# Tan contact: from the boundary condition to a gas of dimers

**Premises and conventions.** $N$ fermionic atoms of mass $m$ occupy two internal states, $N/2$ in $\uparrow$ (positions $\mathbf r_i$) and $N/2$ in $\downarrow$ (positions $\mathbf s_j$). They move in a periodic cube without external potential. The cube is so large that $L^{-3}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$. Equal spins do not interact. Unlike spins interact with zero range and s-wave scattering length $a$.

An eigenstate $\Psi$ is normalised to 1, is antisymmetric within each species, and obeys
$$H\Psi=-\frac{\hbar^2}{2m}\sum_{\text{atoms}}\nabla^2\Psi=E\Psi$$
wherever no two unlike atoms coincide. For a close pair put $\mathbf r=\mathbf r_i-\mathbf s_j$ and $\mathbf R=(\mathbf r_i+\mathbf s_j)/2$, and let $X$ stand for all other positions. The interaction enters as
$$\Psi\to A_{ij}(\mathbf R,X)\left(\frac1r-\frac1a\right)+O(r),\qquad r\to0 .\tag{1}$$
The amplitude $A_{ij}$ is taken as square-integrable and smooth, and coincidences of three atoms are taken to add no boundary terms. By antisymmetry $(A,A)\equiv\int d^3R\,dX\,|A_{ij}|^2$ is the same for all $(N/2)^2$ pairs. The **contact** is defined as
$$C=16\pi^2\left(\frac N2\right)^2(A,A).\tag{2}$$
It has the dimension of an inverse length and carries no factor of inverse volume. The momentum distribution is normalised by $\int\frac{d^3k}{(2\pi)^3}\,n_\sigma(\mathbf k)=N/2$, and Fourier transforms are $\tilde f(\mathbf k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)$.

## Problem 1. Two atoms

(a) Show that the s-wave phase shift $k\cot\delta=-1/a$ gives the form (1). (b) Find the bound state for $a>0$.

**Solution.** (a) The relative s-wave function at $r>0$ satisfies $r\psi\propto\sin(kr+\delta)$. Division by $\sin\delta$ gives
$$\psi\propto\frac{\cos kr+\cot\delta\,\sin kr}{r}=\frac1r\left(\cos kr-\frac{\sin kr}{ka}\right)=\frac1r-\frac1a+O(r).$$
The energy $\hbar^2k^2/m$ enters at order $r$, so the first two terms are the same at every energy.

(b) The reduced mass is $m/2$, so the relative kinetic operator is $-(\hbar^2/m)\nabla_r^2$. For $E=-\hbar^2\kappa^2/m$ the decaying solution is
$$\phi\propto \frac{e^{-\kappa r}}r=\frac1r-\kappa+O(r).$$
Comparison with (1) fixes $\kappa=1/a$, which requires $a>0$. From $\int_0^\infty 4\pi e^{-2r/a}dr=2\pi a$ follows
$$\phi(r)=\frac{e^{-r/a}}{\sqrt{2\pi a}\,r},\qquad E_{\rm dimer}=-\frac{\hbar^2}{ma^2}.\tag{3}$$

## Problem 2. The momentum tail

Show that $n_\sigma(\mathbf k)\to C/k^4$ at large $k$, with the same $C$ for both spins.

**Solution.** Fix all atoms except $\mathbf r_1$ and define
$$\tilde\Psi(\mathbf k)=\int d^3r_1\,e^{-i\mathbf k\cdot\mathbf r_1}\Psi,\qquad n_\uparrow(\mathbf k)=\frac N2\int dX_1\,|\tilde\Psi(\mathbf k)|^2,$$
where $X_1$ denotes the fixed positions. The leading large-$k$ behaviour comes from the singular points $\mathbf r_1=\mathbf s_j$, where $\Psi\simeq A_{1j}/|\mathbf r_1-\mathbf s_j|$. The transform of $1/r$ is $4\pi/k^2$, hence
$$\tilde\Psi(\mathbf k)\to\frac{4\pi}{k^2}\sum_j A_{1j}\,e^{-i\mathbf k\cdot\mathbf s_j},$$
with $A_{1j}$ taken at $\mathbf R=\mathbf s_j$.

In $|\tilde\Psi|^2$ the terms with $i\ne j$ carry $e^{i\mathbf k\cdot(\mathbf s_i-\mathbf s_j)}A_{1i}^*A_{1j}$. The product of two square-integrable amplitudes is integrable, so by the Riemann–Lebesgue lemma the integral over the $\mathbf s$ coordinates vanishes as $k\to\infty$. The $N/2$ diagonal terms remain:
$$n_\uparrow(\mathbf k)\to\frac{16\pi^2}{k^4}\left(\frac N2\right)^2(A,A)=\frac{C}{k^4}.\tag{4}$$
Exchange of the roles of $\mathbf r$ and $\mathbf s$ leaves $(A,A)$ unchanged, so $n_\downarrow$ has the same tail.

## Problem 3. Pair correlation and structure factor

With $\rho_\sigma(\mathbf q)=\sum e^{-i\mathbf q\cdot\mathbf x}$ summed over the atoms of spin $\sigma$, define for $\mathbf q\neq0$
$$S_{\uparrow\downarrow}(\mathbf q)=\frac2N\langle\rho_\uparrow(\mathbf q)\,\rho_\downarrow(-\mathbf q)\rangle .$$
Find its first two terms at large $q$.

**Solution.** The operator product depends on the pair separations alone, so
$$S_{\uparrow\downarrow}=\frac2N\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}P(\mathbf r),\qquad P(\mathbf r)=\left(\frac N2\right)^2\int d^3R\,dX\,|\Psi|^2 .$$
Equations (1) and (2) give at short distance
$$P(\mathbf r)=\frac{C}{16\pi^2}\left(\frac1{r^2}-\frac2{ar}\right)+O(r^0).$$
The transforms, with a factor $e^{-\lambda r}$ and $\lambda\to0^+$ where needed, are
$$\frac1{r^2}\to\frac{4\pi}{q}\int_0^\infty\frac{\sin qr}{r}dr=\frac{2\pi^2}{q},\qquad \frac1r\to\frac{4\pi}{q^2}.$$
A term of degree $p$ in $r$ transforms to degree $-3-p$ in $q$, so the remainder enters at order $q^{-3}$. Therefore
$$S_{\uparrow\downarrow}(q)=\frac2N\,\frac{C}{16\pi^2}\left(\frac{2\pi^2}q-\frac{8\pi}{aq^2}\right)+O(q^{-3})
=\frac{C}{4Nq}\left(1-\frac{4}{\pi aq}\right)+O(q^{-3}).\tag{5}$$

## Problem 4. The adiabatic relation for one eigenstate

Let $\Psi$ and $\Psi'$ be eigenstates for scattering lengths $a$ and $a'$. Use Green's theorem to find $dE/d(-1/a)$.

**Solution.** Exclude a small sphere $r<\epsilon$ around each coincidence of unlike atoms. In the remaining region
$$(E-E')\langle\Psi'|\Psi\rangle=\langle\Psi'|H\Psi\rangle-\langle H\Psi'|\Psi\rangle .$$
For one pair the kinetic operator is $-\frac{\hbar^2}{m}\nabla_r^2-\frac{\hbar^2}{4m}\nabla_R^2$. The surface $r=\epsilon$ has its outward normal along $-\hat{\mathbf r}$, and this reverses the sign of the surface term:
$$\langle\Psi'|H\Psi\rangle-\langle H\Psi'|\Psi\rangle=\frac{\hbar^2}{m}\sum_{\rm pairs}\int d^3R\,dX\oint_{r=\epsilon}r^2d\Omega\left(\Psi'^*\partial_r\Psi-\Psi\,\partial_r\Psi'^*\right).$$
Insert (1). The $1/r$ parts cancel in the bracket, which leaves
$$A'^*A\left[-\frac1{r^2}\left(\frac1r-\frac1{a'}\right)+\frac1{r^2}\left(\frac1r-\frac1a\right)\right]=\frac{A'^*A}{r^2}\left(\frac1{a'}-\frac1a\right).$$
The $O(r)$ terms of (1) contribute at order $1/r$ to the bracket and vanish after multiplication by $r^2$. With $(N/2)^2$ equal pairs,
$$(E-E')\langle\Psi'|\Psi\rangle=\frac{4\pi\hbar^2}{m}\left(\frac N2\right)^2(A',A)\left(\frac1{a'}-\frac1a\right).\tag{6}$$
Let $a'\to a$ along a continuous family of states, so that $\langle\Psi'|\Psi\rangle\to1$. Then (2) gives
$$\frac{dE}{d(-1/a)}=\frac{4\pi\hbar^2}{m}\left(\frac N2\right)^2(A,A)=\frac{\hbar^2C}{4\pi m}.\tag{7}$$
Since $C\ge0$, the energy of the state does not decrease as $-1/a$ increases.

## Problem 5. Fixed entropy

Extend (7) to a canonical ensemble with weights $w_\nu=e^{-E_\nu/k_BT}/Z$ and $C=\sum_\nu w_\nu C_\nu$.

**Solution.** Put $x=-1/a$ and $F=-k_BT\ln Z$. Differentiation at fixed $T$ gives
$$\left(\frac{\partial F}{\partial x}\right)_T=\sum_\nu w_\nu\frac{dE_\nu}{dx}=\frac{\hbar^2C}{4\pi m}.$$
From $E=F+TS$ and $dF=-S\,dT+(\partial F/\partial x)_T\,dx$ follows $dE=T\,dS+(\partial F/\partial x)_T\,dx$. Hence
$$\left(\frac{\partial E}{\partial(-1/a)}\right)_S=\frac{\hbar^2C}{4\pi m}.\tag{8}$$
Particle number and volume are held fixed throughout.

## Problem 6. The energy relation

The tail (4) makes $\int d^3k\,k^2n_\sigma$ diverge linearly. Express $E$ through $n_\sigma$ and $C$ in a finite form.

**Solution.** View $\Psi$ as a function of $\mathbf r_1$. Since $-\nabla^2(1/r)=4\pi\delta(\mathbf r)$, its Laplacian as a distribution is
$$-\nabla_1^2\Psi=F_1+4\pi\sum_jA_{1j}\,\delta(\mathbf r_1-\mathbf s_j),$$
where $F_1$ is the ordinary function $-\nabla_1^2\Psi$ away from coincidences. In momentum space
$$k^2\tilde\Psi=\tilde F_1+4\pi\sum_jA_{1j}\,e^{-i\mathbf k\cdot\mathbf s_j}.$$
Multiply by $\tilde\Psi^*$, integrate over $k<\Lambda$ and over the other atoms, and multiply by $N/2$. The left side becomes $\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}k^2n_\uparrow$. There are two terms on the right.

*Delta term.* It contains $\Psi$ at $\mathbf r_1=\mathbf s_j$, with all wave vectors above $\Lambda$ removed. This isotropic smoothing turns $1/r$ into
$$\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}\frac{4\pi}{k^2}=\frac{2\Lambda}{\pi}$$
and leaves the constant $-1/a$ unchanged. The expansion of $A_{1j}(\mathbf R)$ about $\mathbf s_j$ adds a term odd in $\hat{\mathbf r}$, which averages to zero. For large $\Lambda$ the delta term is thus
$$4\pi\left(\frac N2\right)^2(A,A)\left(\frac{2\Lambda}\pi-\frac1a\right)=\frac{C\Lambda}{2\pi^2}-\frac{C}{4\pi a}.$$

*Regular term.* For $\Lambda\to\infty$ it tends to $\frac N2\int\Psi^*F_1$, with small spheres around coincidences excluded. The $1/r^3$ part of the integrand is odd in $\hat{\mathbf r}$ and integrates to zero over angles.

The subtraction $\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}\frac{C}{k^2}=\frac{C\Lambda}{2\pi^2}$ removes the linear divergence, so that
$$\int\frac{d^3k}{(2\pi)^3}k^2\left(n_\uparrow-\frac C{k^4}\right)=\frac N2\int\Psi^*F_1-\frac{C}{4\pi a}.$$
Add the same equation for $\downarrow$ and multiply by $\hbar^2/2m$. The regular terms sum to $\langle\Psi|H\Psi\rangle=E$, hence
$$E=\sum_\sigma\int\frac{d^3k}{(2\pi)^3}\frac{\hbar^2k^2}{2m}\left(n_\sigma(\mathbf k)-\frac C{k^4}\right)+\frac{\hbar^2C}{4\pi ma}.\tag{9}$$
Every term is linear in the weights $w_\nu$, so (9) also holds for the canonical ensemble.

## Problem 7. A dilute gas of $^6$Li$_2$ Feshbach dimers

All atoms are bound in $N/2$ dimers with the internal state (3). The dimers are at rest and independent: interactions and exchange between them are dropped. Find $C$ and verify (5), (8) and (9).

**Solution.** *Contact.* The transform of (3) is
$$\tilde\phi(k)=\frac{4\pi}{\sqrt{2\pi a}}\,\frac1{k^2+a^{-2}} .$$
In a dimer at rest the two atoms have momenta $\pm\hbar\mathbf k$, so
$$n_\sigma(k)=\frac N2|\tilde\phi|^2=\frac{4\pi N}{a}\,\frac{1}{(k^2+a^{-2})^2}\to\frac{C}{k^4},\qquad C=\frac{4\pi N}{a}.\tag{10}$$
Each dimer contributes $8\pi/a$.

*Adiabatic relation.* The energy is $E=-N\hbar^2/(2ma^2)$. Its derivative with respect to $-1/a$ is $N\hbar^2/(ma)$, which equals $\hbar^2C/(4\pi m)$ with (10).

*Energy relation.* Both spins together give per dimer
$$\frac{\hbar^2}{m}\,\frac{4}{\pi a}\int_0^\infty dk\left[\frac{k^4}{(k^2+a^{-2})^2}-1\right]=-\frac{3\hbar^2}{ma^2}.$$
The contact term adds $\frac{\hbar^2}{4\pi ma}\,\frac{8\pi}{a}=+\frac{2\hbar^2}{ma^2}$. The sum is $-\hbar^2/(ma^2)$, the dimer energy of (3).

*Structure factor.* Atoms of different dimers are uncorrelated and drop out at $\mathbf q\ne0$. The partners within a dimer give
$$S_{\uparrow\downarrow}(q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\phi^2=\frac{2}{qa}\arctan\frac{qa}{2}=\frac{\pi}{qa}-\frac{4}{(qa)^2}+O(q^{-4}).\tag{11}$$
Equation (5) with $C=4\pi N/a$ gives the same two terms.

## Problem 8. Numbers for the dimer gas

Take the atomic mass 6.015 amu and a model gas with assumed $a=$ 100 nm, assumed atom number $N=$ 10⁵ and assumed total atom density $n=$ 10¹² cm$^{-3}$. Find (a) the contact and the energy, (b) the share of atoms with wave number above $Q=$ 0.1 nm$^{-1}$, (c) $S_{\uparrow\downarrow}(Q)$, and (d) the energy change when $a$ is lowered to 80 nm at fixed entropy, with all atoms still bound in dimers at rest.

**Solution.** The mean dimer spacing $(n/2)^{-1/3}$ is 1260 nm, more than ten times $a$. The model of Problem 7 is used as it stands.

(a) $C=4\pi N/a=$ 1.26 × 10⁴ nm$^{-1}$, and per volume $4\pi n/a=$ 1.26 × 10¹⁸ cm$^{-4}$. The binding energy $\hbar^2/(ma^2)$ divided by $h$ is 1.68 × 10⁵ Hz. In the same unit, relation (9) splits the energy of one dimer as follows.

| Part of the energy per dimer | Value$/h$ (Hz) |
|---|---|
| subtracted kinetic part, $-3\hbar^2/(ma^2)$ | −5.04 × 10⁵ |
| contact part, $+2\hbar^2/(ma^2)$ | 3.36 × 10⁵ |
| sum | −1.68 × 10⁵ |

(b) The tail alone gives the share
$$\frac{2}{N}\int_Q^\infty\frac{k^2dk}{2\pi^2}\,\frac{C}{k^4}=\frac{C}{\pi^2NQ}=\frac{4}{\pi Qa},$$
which is 0.127. The full distribution (10) gives, with $y=Qa$,
$$\frac4\pi\int_y^\infty\frac{x^2dx}{(1+x^2)^2}=\frac2\pi\left(\arctan\frac1y+\frac{y}{1+y^2}\right),$$
which is 0.126. The two agree within one percent.

The momentum distribution $n_\sigma(k)$ from (10) is plotted against the wave number together with its tail $C/k^4$, for $a=$ 100 nm and $N=$ 10⁵. Below $k=1/a$ the full distribution levels off while the tail keeps rising; well above $1/a$, and already at $Q$, the two curves nearly coincide.

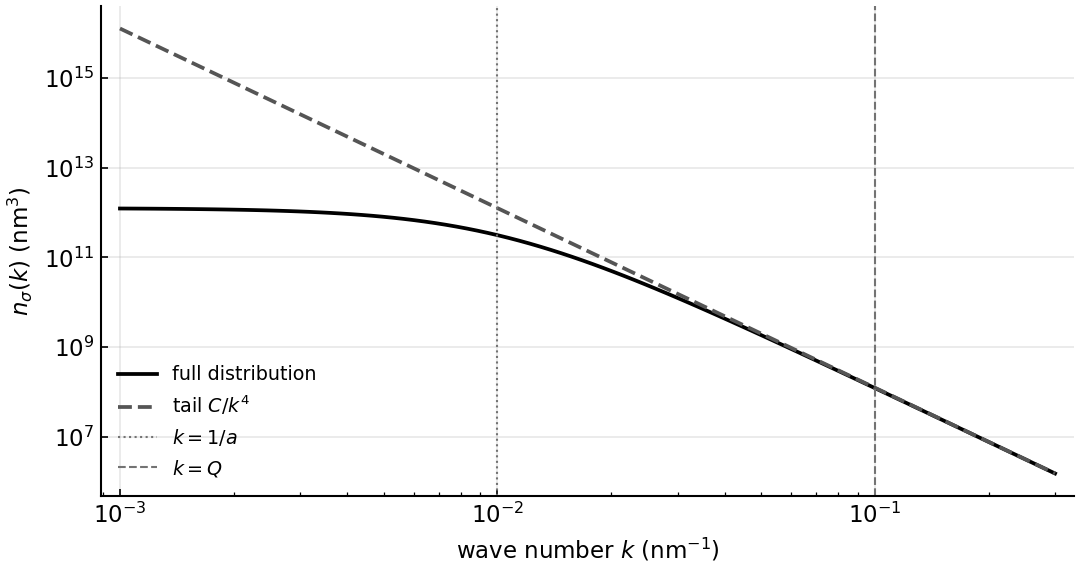

(c) Equation (5) gives $S_{\uparrow\downarrow}(Q)=$ 0.2742. The closed form (11) gives 0.2747, again within one percent.

(d) Insert $C=4\pi N/a$ into (8) and integrate from $a_1$ to $a_2$:
$$\frac{\Delta E}{N}=\frac{\hbar^2}{m}\int\frac1a\,d\left(-\frac1a\right)=-\frac{\hbar^2}{2m}\left(\frac1{a_2^2}-\frac1{a_1^2}\right).$$
Divided by $h$ this is −4.73 × 10⁴ Hz per atom. The energy falls, because $-1/a$ decreases while $C$ stays positive.